\section*{Hot-spot heating from a hemispherical source}

\paragraph{The statement under comment.}
A constant power $P$ is switched on at $t=0$ in a hemispherical core of radius $a$, which lies at the flat surface of a solid. The core then warms by
\begin{equation}
\Delta T(t)=\frac{P}{2\pi k a}\left[1-\exp\!\left(\frac{Dt}{a^2}\right)\mathrm{erfc}\!\left(\frac{\sqrt{Dt}}{a}\right)\right].
\label{eq:main}
\end{equation}
Here $k$ is the thermal conductivity of the solid, $C$ its heat capacity per unit volume and $D=k/C$ its diffusivity. The complementary error function is
\begin{equation}
\mathrm{erfc}(x)=\frac{2}{\sqrt\pi}\int_x^\infty e^{-y^2}\,dy .
\label{eq:erfc}
\end{equation}
If the spot fails when its rise reaches a fixed value $\Delta T_f$, then $P_\infty=2\pi k a\,\Delta T_f$ is the steady failure power: any larger constant power causes failure after a finite time, and no smaller one ever does. The comments below prove both claims.

\paragraph{The premises.}
Let $r$ be the distance from the centre of the core's flat face, and let $z$ be the depth below the surface.
\begin{enumerate}
\item The solid fills the region $r>a$, $z>0$, and $k$ and $C$ are constants.
\item No heat crosses the plane $z=0$.
\item The core, $r<a$ and $z>0$, has zero heat capacity and unlimited conductivity, so it has a single temperature. The whole power $P$ is released inside it. The temperature is continuous at $r=a$.
\item Before $t=0$ the temperature is $T_0$ everywhere. The rise $\theta=T-T_0$ vanishes far from the core at every finite time.
\end{enumerate}

\paragraph{On ``power entering through the hemisphere''.}
Power is released in the core, while the heat equation is solved outside it. An energy balance connects the two. With a core heat capacity $C_c$ and a core rise $\theta_c$,
\begin{equation}
C_c\frac{d\theta_c}{dt}=P-Q,\qquad Q=-k\int_{r=a}\frac{\partial\theta}{\partial r}\,dS .
\label{eq:balance}
\end{equation}
The integral covers the curved face of the hemisphere, and $Q$ is the heat flow into the solid. Premise 3 sets $C_c=0$, hence $Q=P$ at every $t>0$. The core stores nothing and passes on all it receives.

\paragraph{On the flat surface.}
Try a rise that depends on $r$ and $t$ alone. Its gradient points along the radius, and its normal component on the plane is
\begin{equation}
\frac{\partial\theta}{\partial z}\bigg|_{z=0}=\frac{z}{r}\,\frac{\partial\theta}{\partial r}\bigg|_{z=0}=0 .
\end{equation}
Premise 2 therefore holds for every radial function. The curved face has area $2\pi a^2$, and $Q=P$ becomes
\begin{equation}
-k\,\frac{\partial\theta}{\partial r}\bigg|_{r=a}=\frac{P}{2\pi a^2}.
\label{eq:flux}
\end{equation}
This is where the factor $2\pi$ in (\ref{eq:main}) originates. A full sphere buried in an unbounded solid would have the area $4\pi a^2$, and it would need the power $2P$ for the same flux and the same rise.

\paragraph{On the right to assume a radial solution.}
A trial form is justified once it satisfies all conditions and no second solution exists. Let $w$ be the difference of two solutions whose values and gradients fall off fast enough for surface integrals at infinity to vanish. Then $w$ obeys the heat equation, starts from zero, has no flux through the plane, takes a single value $w_c(t)$ on the hemisphere, and carries no net heat through it. Multiply $C\,\partial w/\partial t=k\nabla^2w$ by $w$ and integrate over the solid. The divergence theorem gives
\begin{equation}
\frac{d}{dt}\int\frac{C w^2}{2}\,dV=-k\int|\nabla w|^2\,dV+w_c\int_{r=a}k\,\frac{\partial w}{\partial n}\,dS ,
\end{equation}
where $n$ points out of the solid. The last integral is the net heat flow through the hemisphere, which is zero. The integral on the left starts at zero, cannot grow and cannot be negative. Hence $w=0$. A radial function that meets every condition is the solution.

\paragraph{On the scales.}
Let
\begin{equation}
\rho=\frac ra,\qquad \tau=\frac{Dt}{a^2},\qquad \theta=\frac{P}{2\pi k a}\,\Theta(\rho,\tau).
\label{eq:scales}
\end{equation}
The radial heat equation and condition (\ref{eq:flux}) turn into
\begin{equation}
\frac{\partial\Theta}{\partial\tau}=\frac1{\rho^2}\frac{\partial}{\partial\rho}\left(\rho^2\frac{\partial\Theta}{\partial\rho}\right),\qquad
\frac{\partial\Theta}{\partial\rho}\bigg|_{\rho=1}=-1 .
\label{eq:scaled}
\end{equation}
No parameter is left. The bracket in (\ref{eq:main}) must therefore be a function of $\tau$ alone, and the remaining task is to find $\Theta(1,\tau)$.

\paragraph{On multiplying by the radius.}
Put $U=\rho\,\Theta$. Then $\rho^2\,\partial\Theta/\partial\rho=\rho\,\partial U/\partial\rho-U$, and a further derivative gives $\rho\,\partial^2U/\partial\rho^2$. Equation (\ref{eq:scaled}) becomes
\begin{equation}
\frac{\partial U}{\partial\tau}=\frac{\partial^2U}{\partial\rho^2},\qquad
\left(U-\frac{\partial U}{\partial\rho}\right)_{\rho=1}=1 .
\label{eq:U}
\end{equation}
The equation is now that of a plane slab. The curvature has moved into the boundary condition, where it appears as the term $U$. At the core $\rho=1$, so $U(1,\tau)=\Theta(1,\tau)$.

\paragraph{On the mixed boundary condition.}
The condition in (\ref{eq:U}) combines a value and a slope. Give the combination its own name throughout the solid:
\begin{equation}
V(\rho,\tau)=U-\frac{\partial U}{\partial\rho}.
\label{eq:V}
\end{equation}
The diffusion equation is linear with constant coefficients, so $V$ obeys it too. Moreover $V=1$ at $\rho=1$, and $V$ starts from zero and vanishes far away. This is the problem of a half-line whose end is held at a fixed value.

With $x=\rho-1$, try $V=f(\eta)$, $\eta=x/(2\sqrt\tau)$. Then $\partial V/\partial\tau=-\eta f'/(2\tau)$ and $\partial^2V/\partial x^2=f''/(4\tau)$, so that $f''=-2\eta f'$. One integration gives $f'$ proportional to $e^{-\eta^2}$. The conditions $f(0)=1$ and $f(\infty)=0$ fix the constants, and
\begin{equation}
V=\mathrm{erfc}\!\left(\frac{\rho-1}{2\sqrt\tau}\right).
\label{eq:Verfc}
\end{equation}
For fixed $\rho>1$ the argument grows without bound as $\tau\to0$, which confirms the initial condition.

\paragraph{On the way back from $V$ to $U$.}
At fixed $\tau$, (\ref{eq:V}) is a first-order equation in $\rho$ with the general solution
\begin{equation}
U=e^{\rho}\left[c(\tau)+\int_\rho^\infty e^{-\sigma}V(\sigma,\tau)\,d\sigma\right].
\end{equation}
Since $0<V\le1$, the integral part is at most 1. A nonzero $c$ would add a term growing as $e^\rho$, against premise 4. Hence $c=0$, and with $\sigma=\rho+s$
\begin{equation}
U(\rho,\tau)=\int_0^\infty e^{-s}\,V(\rho+s,\tau)\,ds .
\label{eq:Uint}
\end{equation}
This $U$ meets all requirements. Differentiation under the integral shows that it obeys the diffusion equation because $V$ does. It satisfies (\ref{eq:V}), hence the boundary condition. As $\tau\to0$ the integrand tends to zero at every $s>0$ and stays below $e^{-s}$, so $U\to0$. Since $V$ decreases with $\rho$, $U<V$, so $U$ falls off as fast as the error function; its slope $U-V$ does the same. The uniqueness argument applies.

\paragraph{On the integral.}
Insert (\ref{eq:Verfc}) into (\ref{eq:Uint}) and integrate by parts:
\begin{equation}
U=\mathrm{erfc}\!\left(\frac{x}{2\sqrt\tau}\right)-\frac1{\sqrt{\pi\tau}}\int_0^\infty \exp\!\left[-s-\frac{(x+s)^2}{4\tau}\right]ds .
\end{equation}
With $q=x+s$ the exponent is completed to a square,
\begin{equation}
-s-\frac{q^2}{4\tau}=x+\tau-\left(\frac{q}{2\sqrt\tau}+\sqrt\tau\right)^2 .
\end{equation}
Take the bracket on the right as the new variable $y$, so that $dq=2\sqrt\tau\,dy$. Definition (\ref{eq:erfc}) then yields
\begin{equation}
U=\mathrm{erfc}\!\left(\frac{x}{2\sqrt\tau}\right)-e^{x+\tau}\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt\tau}+\sqrt\tau\right).
\label{eq:field}
\end{equation}
The rise anywhere in the solid is $P\,U/(2\pi k r)$. At the core $x=0$, and
\begin{equation}
\Theta(1,\tau)=g(\tau)=1-e^{\tau}\,\mathrm{erfc}\sqrt\tau .
\label{eq:g}
\end{equation}
Restoring the scales (\ref{eq:scales}) gives (\ref{eq:main}).

\paragraph{On a check by counting heat.}
All the heat delivered must be found in the solid. In scaled form the requirement $\int C\theta\,dV=Pt$ reads $\int_1^\infty\rho\,U\,d\rho=\tau$. Its time derivative follows from (\ref{eq:U}):
\begin{equation}
\frac{d}{d\tau}\int_1^\infty\rho\,U\,d\rho=\left[\rho\frac{\partial U}{\partial\rho}-U\right]_1^\infty=1 .
\end{equation}
Both sides of the requirement start at zero, so it holds at all times.

\paragraph{On the shape of the heating curve.}
In (\ref{eq:erfc}) shift the variable to $y=v+\sqrt\tau$:
\begin{equation}
e^\tau\,\mathrm{erfc}\sqrt\tau=\frac2{\sqrt\pi}\int_0^\infty e^{-v^2-2v\sqrt\tau}\,dv .
\label{eq:shift}
\end{equation}
The right side lies between 0 and 1 for $\tau>0$, so $0<g<1$. Differentiating (\ref{eq:g}) and using (\ref{eq:shift}) gives
\begin{equation}
g'(\tau)=\frac1{\sqrt{\pi\tau}}-e^\tau\,\mathrm{erfc}\sqrt\tau
=\frac2{\sqrt\pi}\int_0^\infty\left(1-e^{-v^2}\right)e^{-2v\sqrt\tau}\,dv .
\label{eq:slope}
\end{equation}
The last integrand is positive and decreases with $\tau$. The core therefore warms without pause, at an ever smaller rate.

\paragraph{On early times.}
The first form of (\ref{eq:slope}) places $g'$ between $1/\sqrt{\pi\tau}-1$ and $1/\sqrt{\pi\tau}$. Integration from zero gives
\begin{equation}
2\sqrt{\frac{\tau}{\pi}}-\tau<g(\tau)<2\sqrt{\frac{\tau}{\pi}} .
\label{eq:early}
\end{equation}
For $\tau\to0$ the rise thus approaches $2(P/2\pi a^2)\sqrt{t/(\pi kC)}$. It depends on power per area and not on $P$ and $a$ separately, because the heated layer is then thin compared with $a$ and the curved face acts as a plane.

\paragraph{On late times and the existence of a steady state.}
Since $1-e^{-v^2}<v^2$, (\ref{eq:slope}) also gives $g'<1/(2\sqrt\pi\,\tau^{3/2})$. With $1-g=1/\sqrt{\pi\tau}-g'$ this means
\begin{equation}
\frac1{\sqrt{\pi\tau}}\left(1-\frac1{2\tau}\right)<1-g(\tau)<\frac1{\sqrt{\pi\tau}} .
\label{eq:late}
\end{equation}
So $g\to1$, and the shortfall dies as the inverse square root of time, not exponentially. To come within a fraction $\varepsilon$ of the steady rise, $\tau=1/(\pi\varepsilon^2)$ suffices.

The steady value can be found directly. In a steady state the same power $P$ crosses every hemisphere, so the gradient is $-P/(2\pi k r^2)$, and
\begin{equation}
\Delta T(\infty)=\int_a^\infty\frac{P}{2\pi k r^2}\,dr=\frac{P}{2\pi k a}.
\end{equation}
The integral converges because the area grows as $r^2$. For a plane source the area is constant, the corresponding integral diverges, and no finite steady rise exists.

\paragraph{On the steady failure power.}
Failure at the rise $\Delta T_f$ requires
\begin{equation}
g(\tau_f)=\frac{P_\infty}{P},\qquad P_\infty=2\pi k a\,\Delta T_f .
\label{eq:fail}
\end{equation}
The function $g$ climbs steadily from 0 towards 1 without reaching it. For $P>P_\infty$ there is one failure time. For $P\le P_\infty$ there is none; at $P=P_\infty$ the rise approaches $\Delta T_f$ from below. This proves the second claim.

Read the other way, (\ref{eq:fail}) gives the power $P_f=P_\infty/g(\tau)$ that causes failure at a chosen time $t$. By (\ref{eq:early}), for $\tau\to0$
\begin{equation}
P_f\to\pi^{3/2}a^2\,\Delta T_f\sqrt{\frac{kC}{t}} .
\label{eq:short}
\end{equation}
The failure power then varies as $t^{-1/2}$ and as the area of the spot, whereas $P_\infty$ varies as its radius.

The failure power lies above both of its limiting laws at every time. The plot shows $P_f/P_\infty=1/g(\tau)$ against the scaled time $\tau=Dt/a^2$, together with the short-time law (\ref{eq:short}) and the steady value; in these variables no parameter is left to be fixed. The two limiting laws cross at $\tau=\pi/4$, where the full result is still 1.85 times $P_\infty$.

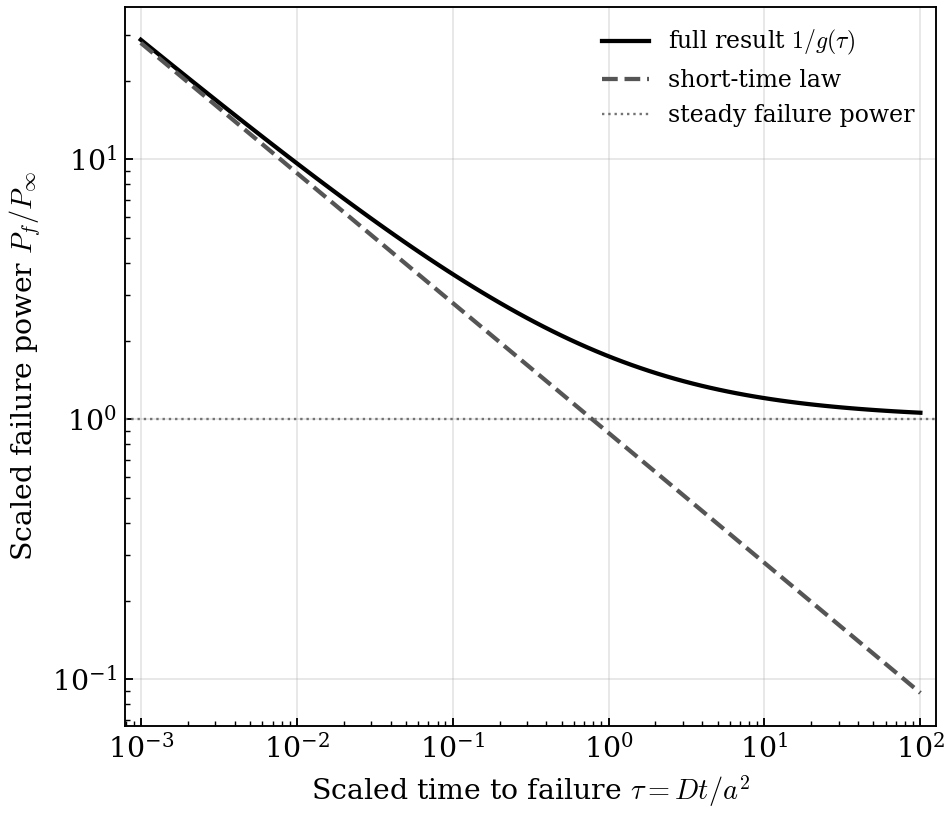

\paragraph{On pulses that end.}
Let the power stop at $\tau_p$. By linearity, switching off equals adding a source $-P$ that starts at $\tau_p$, so afterwards
\begin{equation}
\Delta T=\frac{P}{2\pi k a}\left[g(\tau)-g(\tau-\tau_p)\right],\qquad \tau>\tau_p .
\end{equation}
The slope is proportional to $g'(\tau)-g'(\tau-\tau_p)$, which is negative because $g'$ decreases. The core is hottest at the end of the pulse. A rectangular pulse therefore causes failure if and only if it lasts at least until $\tau_f$.

\paragraph{On ``negligible heat capacity''.}
The term dropped from (\ref{eq:balance}) can be evaluated on the solution. Give the core the same heat capacity per volume as the solid, $C_c=(2\pi/3)a^3C$. Then
\begin{equation}
\frac{C_c}{P}\frac{d\theta_c}{dt}=\frac{g'(\tau)}{3}<\frac{1}{6\sqrt\pi\,\tau^{3/2}} .
\label{eq:core}
\end{equation}
The dropped term fades at late times. At early times $g'>1/\sqrt{\pi\tau}-1$, and for $\tau<1/(16\pi)$ the dropped term would exceed the whole power. For such a core the early law (\ref{eq:short}) cannot be used there. The steady failure power is unaffected, since a constant temperature stores no further heat.

\paragraph{A numerical illustration: an avalanche microplasma.}
Take a microplasma spot at the surface of a model semiconductor. All its parameters are assumed: conductivity $k=$ 40 W/(m K), heat capacity $C=$ 2 J/(cm$^3$ K), core radius $a=$ 500 nm, failure rise $\Delta T_f=$ 500 K, and a constant voltage of 20 V across the spot, whose full electrical power is released in the core. The results belong to this model.

The diffusivity is 0.200 cm$^2$/s, and the time scale $a^2/D$ is 12.5 ns. The steady failure power is
\begin{equation}
P_\infty=2\pi k a\,\Delta T_f=\mbox{62.8 mW},
\end{equation}
which corresponds to a current of 3.14 mA.

A current of 3 mA lies below this limit. The rise tends to 477 K and failure never occurs. A current of 4 mA delivers 80 mW, which lies above the limit. Equation (\ref{eq:fail}) then reads $g(\tau_f)=$ 0.785, with the root $\tau_f=$ 6.00. The spot fails after
\begin{equation}
t_f=\tau_f\,\frac{a^2}{D}=\mbox{75.0 ns}.
\end{equation}
At that moment the ratio (\ref{eq:core}) for a core with the heat capacity of the solid is 0.0052.